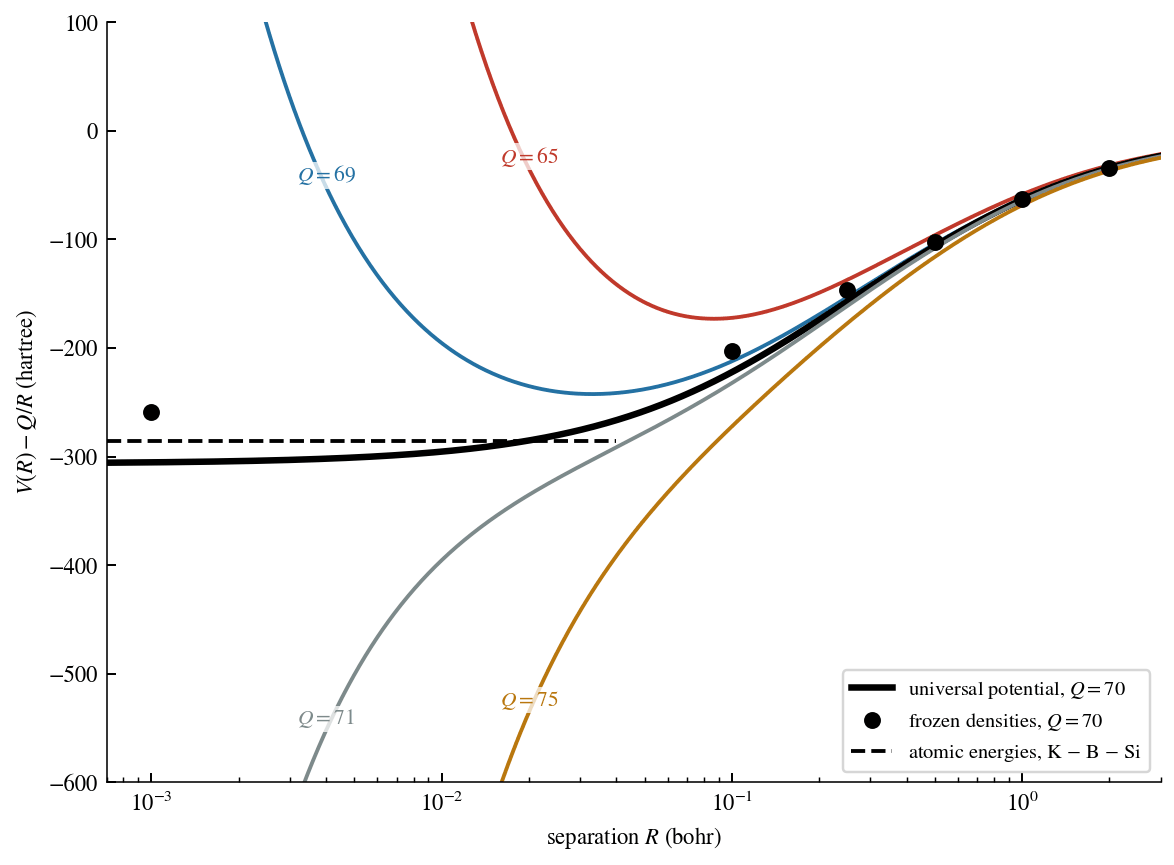

This type of plot takes a repulsive pair potential $V(R)$, here for boron and silicon, and subtracts a trial Coulomb term $Q/R$. What survives at small $R$ links a collision property to the total energies of atoms.

**1. Find the charge from the left side.** With $Q$ equal to the product of the nuclear charges, $5\times14=70$, the remainder levels off. Any other $Q$ leaves $(70-Q)/R$, which sends the curve up or down without limit. Towards 1 bohr the five curves draw together, so data from that range hardly constrain $Q$.

**2. Read the depth from a zero crossing.** Where the blue curve crosses zero, the leftover $1/R$ exactly cancels the black curve. The crossing lies near $3.3\times10^{-3}$ bohr, so the black curve there is about 300 hartree deep; check this directly below the crossing. Repeat with the red curve, using $5/R$. The smaller depth you obtain shows that the black curve has already begun to rise from its plateau.

**3. Give the plateau its second meaning.** Call its limiting value $b$. If the electrons relax fully as the nuclei merge, they end up as those of potassium, with nuclear charge 19. Then

$$b=E(\mathrm{K})-E(\mathrm{B})-E(\mathrm{Si}).$$

Each total energy is minus the sum of all successive ionization energies of that atom. Spectroscopy therefore fixes where the curve for relaxed electrons ends at $R=0$. Scattering probes that curve only at finite $R$, because closer approach takes faster nuclei, which the electrons eventually cannot follow. The two measurements meet by extrapolation: a potential deduced from slow collisions, with $70/R$ subtracted, must continue to the spectroscopic $b$. The dashed line is this combination from Hartree–Fock atoms, without correlation or relativity.

**4. Compare at the left edge.** The dashed line represents a limit, so its intersection with the black curve near 0.02 bohr has no significance. At the edge, the universal potential misses the line by about 20 hartree. The leftmost dot, from superposed, unrelaxed atomic densities in a local functional, misses it by a similar amount on the other side. That second gap combines the errors of freezing and of the functional.

**5. Convert the gap into screening.** Write $V=70\,\phi(R)/R$. Close to the nuclei,

$$\phi\approx1+\frac{bR}{70},$$

so the initial screening length is $70/|b|$. The dashed line gives $70/286\approx0.245$ bohr. Divide 70 by the depth of the black plateau, and you find that the universal potential starts to screen over a shorter length than the atomic energies require.

The subtraction is what makes this test possible. At $10^{-3}$ bohr the Coulomb term is 70,000 hartree, and a gap of 20 hartree is only 0.03% of it. On a plot of $V$ itself, potentials with clearly different united-atom energies would lie on top of each other.